Student: An image sensor sends its pixels down a flexible cable as a differential bit stream. The claim is that a voltage-mode driver does this with a quarter of the supply current of a current-mode driver. With the same cable, the same receiver and the same signal, how can the current differ?

Lecturer: The receiver current is the same, and the difference lies in what else the supply has to feed. Two nodes are enough to show it. Call the driver outputs P and N, with voltages vP and vN measured from ground, and let vd = vP − vN. The two bit values give vd = +Vpp/2 and vd = −Vpp/2, which defines the differential peak-to-peak swing Vpp. The single-ended impedance Z₀ is that of one wire when the pair is driven in opposite senses, so the differential impedance is 2Z₀. The matched receiver is a resistor 2Z₀ between the wires, with no connection to ground or supply. Its current has the magnitude

IL = (Vpp/2)/(2Z₀) = Vpp/(4Z₀).  (1)

For now I connect that resistor directly between P and N.

Student: That removes the cable, and I shall want it back. What are the two drivers?

Lecturer: The voltage-mode driver connects P through a series resistor Z₀ to a source Vs, and N through another Z₀ to ground. For the other bit it swaps the connections. The current-mode driver has a resistor Z₀ from each output to the rail VDD, and one tail sink that draws a fixed current I₀ to ground, from N for the first bit and from P for the other. These resistors and the receiver make it doubly terminated.

The switches are ideal and change over instantly and together. The nodes have no capacitance, the sink holds its current at any positive voltage, and we count the current of the output stage alone. Changing the bit exchanges P and N, so we need to solve for just one bit.

In both circuits each node has a conductance 1/Z₀ to a fixed potential and 1/(2Z₀) to the other node. Kirchhoff's current law gives

(3vP − vN)/(2Z₀) = JP,
(3vN − vP)/(2Z₀) = JN,  (2)

where JP and JN are the currents the driver would push into the nodes if both were held at ground. The solution is

vP = Z₀(3JP + JN)/4,
vN = Z₀(JP + 3JN)/4,
vd = Z₀(JP − JN)/2.  (3)

Student: Then both drivers obey the same equations, and I see no factor of four.

Lecturer: Insert the sources. The voltage-mode driver has JP = Vs/Z₀ and JN = 0, so vP = 3Vs/4, vN = Vs/4 and vd = Vs/2. The swing is Vpp = Vs. The supply feeds the series resistor at P, whose current is

Iv = (Vs − vP)/Z₀ = Vpp/(4Z₀).  (4)

This equals IL, because the circuit is a single loop of resistance Z₀ + 2Z₀ + Z₀.

The current-mode driver has JP = VDD/Z₀ and JN = VDD/Z₀ − I₀. Now vP = VDD − I₀Z₀/4, vN = VDD − 3I₀Z₀/4 and vd = I₀Z₀/2, so Vpp = I₀Z₀. The rail sends I₀/4 through the resistor at P and on through the receiver. It sends 3I₀/4 through the resistor at N straight into the sink. The total is

Ic = I₀ = Vpp/Z₀,  (5)

and therefore Ic/Iv = 4.

Student: But by the theorems of Thévenin and Norton, a voltage source with a series resistor is equivalent to a current source with a parallel resistor. How can equivalent circuits draw different currents?

Lecturer: The equivalence concerns the voltage and current at the terminals of a linear circuit. The supply current flows inside it. With I₀ = Vs/Z₀ our drivers have the same JP − JN, and by (3) the same differential signal, while (4) and (5) still differ.

Student: A parallel resistor that matches the load takes half the current. That explains a factor of two. Where is the other one?

Lecturer: Separate the two modes. Define the even part ve = (vP + vN)/2 and the odd part vo = (vP − vN)/2, and likewise for the currents. Adding and subtracting the equations (2) gives

ve/Z₀ = Je,
(1/Z₀ + 1/Z₀)vo = Jo.  (6)

In the odd equation one 1/Z₀ belongs to the driver and the other to the receiver, which is your factor of two. Now write the injection of the sink into (P, N) as

(0, −I₀) = (−I₀/2, −I₀/2) + (I₀/2, −I₀/2).

The first term is even. It lowers both outputs by I₀Z₀/2 and sends nothing through the receiver. The second term is the signal drive, Jo = I₀/2. So the one-sided sink loses one factor of two, the parallel termination loses another, and IL = I₀/4.

Student: Then I can beat your current-mode driver. I push a current Ib from the rail into P and pull an equal current out of N, so that my injection is purely odd.

Lecturer: Return your two resistors to a bias potential Vb. Then JP = Vb/Z₀ + Ib and JN = Vb/Z₀ − Ib. Equation (3) gives vP + vN = 2Vb, so the bias node delivers no net current, and vd = IbZ₀. Your push-pull driver draws

Ib = Vpp/(2Z₀).  (7)

It recovers one factor of two and still loses the other. The three currents stand as Iv : Ib : Ic = 1 : 2 : 4, so the fourfold statement refers to the current-mode driver with a single tail sink.

Student: Now I want the cable back. It has capacitance, and that must be recharged at every transition. Surely the voltage-mode driver pays for that.

Lecturer: Take a uniform, symmetric, lossless pair of length ℓ over a ground conductor. By symmetry its even and odd modes propagate independently. Let the odd mode have speed u, so that its inductance and capacitance per wire and per unit length are Z₀/u and 1/(Z₀u). With x measured from the driver and the current io counted toward the receiver, the telegrapher's equations are

∂vo/∂x = −(Z₀/u) ∂io/∂t,
∂io/∂x = −(1/(Z₀u)) ∂vo/∂t.

Their solution is a forward wave f and a returning wave r:

vo = f(t − x/u) + r(t + x/u),
Z₀io = f(t − x/u) − r(t + x/u).  (8)

Let the link start in the steady state of one bit. At x = ℓ the receiver imposes io = 2vo/(2Z₀) = vo/Z₀, which forces r = 0. Then io = vo/Z₀ holds along the whole cable, including at the driver, for any sequence of bits.

Student: The even mode sees an open circuit at your receiver. It will be reflected completely.

Lecturer: It would be if a wave were launched. But Je is the same for both bits: it is Vs/(2Z₀) in the voltage-mode driver and VDD/Z₀ − I₀/2 in the current-mode driver. The constant voltage ve = Z₀Je with zero even current satisfies the line equations and the conditions at both ends, so it persists. The current entering wire P is then vo/Z₀ = vd/(2Z₀), and the opposite current enters wire N. That is the law of the resistor I put between P and N. Equations (2) to (7) therefore hold at the driver for any cable length, and the receiver sees the same vd delayed by ℓ/u.

As for recharging, the electric and magnetic energy of the odd mode, summed over both wires, is 2vo²/(Z₀u) per unit length. Both bits have vo² = Vpp²/16, so the cable holds the odd-mode energy

W = Vpp²ℓ/(8Z₀u)  (9)

whatever pattern is on it. A transition changes the sign of the wave and requires no additional energy.

Student: What does this come to for the sensor?

Lecturer: Take 4 lanes, each running at 2 Gbit/s with Vpp = 400 mV, and a rail VDD = 1.2 V. The cable is 30 cm long, and for this model I assume Z₀ = 50 Ω and u = 15 cm/ns. The delay is 2 ns, so each lane has 4.0 bit periods in flight and holds W = 0.800 pJ. Let Vs come from the rail through a linear regulator that consumes no current of its own, which requires VDD ≥ Vpp. Each driver then takes the power VDD times its supply current. For one lane:

Quantity | Voltage mode | Current mode
Higher output (V) | 0.300 | 1.10
Lower output (V) | 0.100 | 0.900
Receiver current (mA) | 2 | 2
Supply current (mA) | 2 | 8
Power from the rail (mW) | 2.40 | 9.60
Energy per bit (pJ) | 1.20 | 4.80

All lanes together take 9.60 mW against 38.4 mW. Your push-pull driver would draw 4 mA per lane.

Student: The receiver gets the same power in both columns. Where does the rest go?

Lecturer: The receiver takes Vpp²/(8Z₀) = 0.400 mW. In the voltage-mode lane the series resistors take 2Z₀Iv² = 0.400 mW and the regulator takes (VDD − Vs)Iv = 1.60 mW. In the current-mode lane the two resistors take Z₀[(I₀/4)² + (3I₀/4)²] = 2 mW and the sink takes vN·I₀ = 7.20 mW. Each set adds up to its entry in the table.

The power ratio is four because both currents come from the same rail. If a lossless converter made Vs, the voltage-mode lane would take VsIv = 0.800 mW, and the power ratio would be 4VDD/Vpp = 12, with the current ratio of the output stages still four.

Student: You showed that no wave comes back. Why should I match the driver at all? I could raise its resistors and waste less current in them.

Lecturer: Give both drivers a resistance R per output. The odd equation becomes (1/R + 1/Z₀)vo = Jo, and we need vo = Vpp/4. The voltage-mode driver has Jo = Vs/(2R), so it needs Vs = Vpp(R + Z₀)/(2Z₀). It is still a single loop and still draws Vpp/(4Z₀). The current-mode driver has Jo = I₀/2, so it needs I₀ = (Vpp/2)(1/R + 1/Z₀).

A returning odd-mode wave and its reflection obey vo = −R·io at the driver. By (8) the reflection coefficient there is Γ = f/r = (R − Z₀)/(R + Z₀). In these terms

Ic/Iv = 2(1 + Z₀/R) = 4/(1 + Γ).  (10)

With R = 2Z₀ the ratio falls to 3 and the tail current to 6 mA, but the driver would send back a third of the amplitude of any odd-mode wave that reached it. The ratio four belongs to Γ = 0.

The resistance R varies in the plot of the two supply currents, with Z₀ = 50 Ω and with Vs and I₀ adjusted to hold Vpp = 400 mV. The voltage-mode current stays at 2.0 mA, while the current-mode current falls through 8.0 mA at the match toward 4.0 mA. Giving up the match can therefore recover at most one factor of two, and the one lost by the one-sided sink remains.

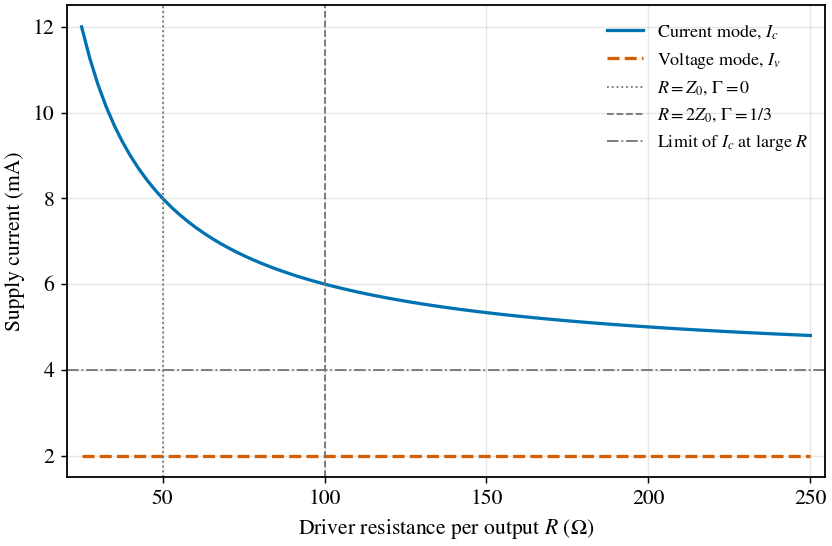

Student: And if the receiver consists of two resistors Z₀ to ground? The odd mode is still matched.

Lecturer: It is, but the even mode now carries a steady current. The node equations become 2vP/Z₀ = JP and 2vN/Z₀ = JN. The voltage-mode driver gives vP = Vs/2 and vN = 0, so again Vpp = Vs, but it draws (Vs − vP)/Z₀ = Vpp/(2Z₀). Its current has doubled, which is why the floating receiver is a premise of (4).

Student: Could some other driver draw less than Vpp/(4Z₀)?

Lecturer: Consider any circuit in a steady state with a single supply, built from two-terminal elements none of which, apart from that supply, carries current from a lower to a higher potential. Choose a level between vN and vP, and enclose all nodes above it. Each element that crosses this boundary carries current outward or carries none, and the receiver is one of them. By Kirchhoff's current law the supply must bring in the sum, which is at least IL. Within this class of circuits the voltage-mode driver reaches the minimum.

Student: So how much of the general statement does the two-node model contain?

Lecturer: It contains both currents with their coefficients, because a matched lossless cable presents the same terminal law as the resistor 2Z₀. With ideal simultaneous switching and a floating matched receiver, the series-terminated voltage driver draws Vpp/(4Z₀). The doubly terminated current-mode driver with one tail sink draws Vpp/Z₀, provided its sink keeps a positive voltage, VDD > 3Vpp/4. Cable length, bit rate and bit pattern enter neither current, and Vpp and Z₀ cancel from their ratio, which is four.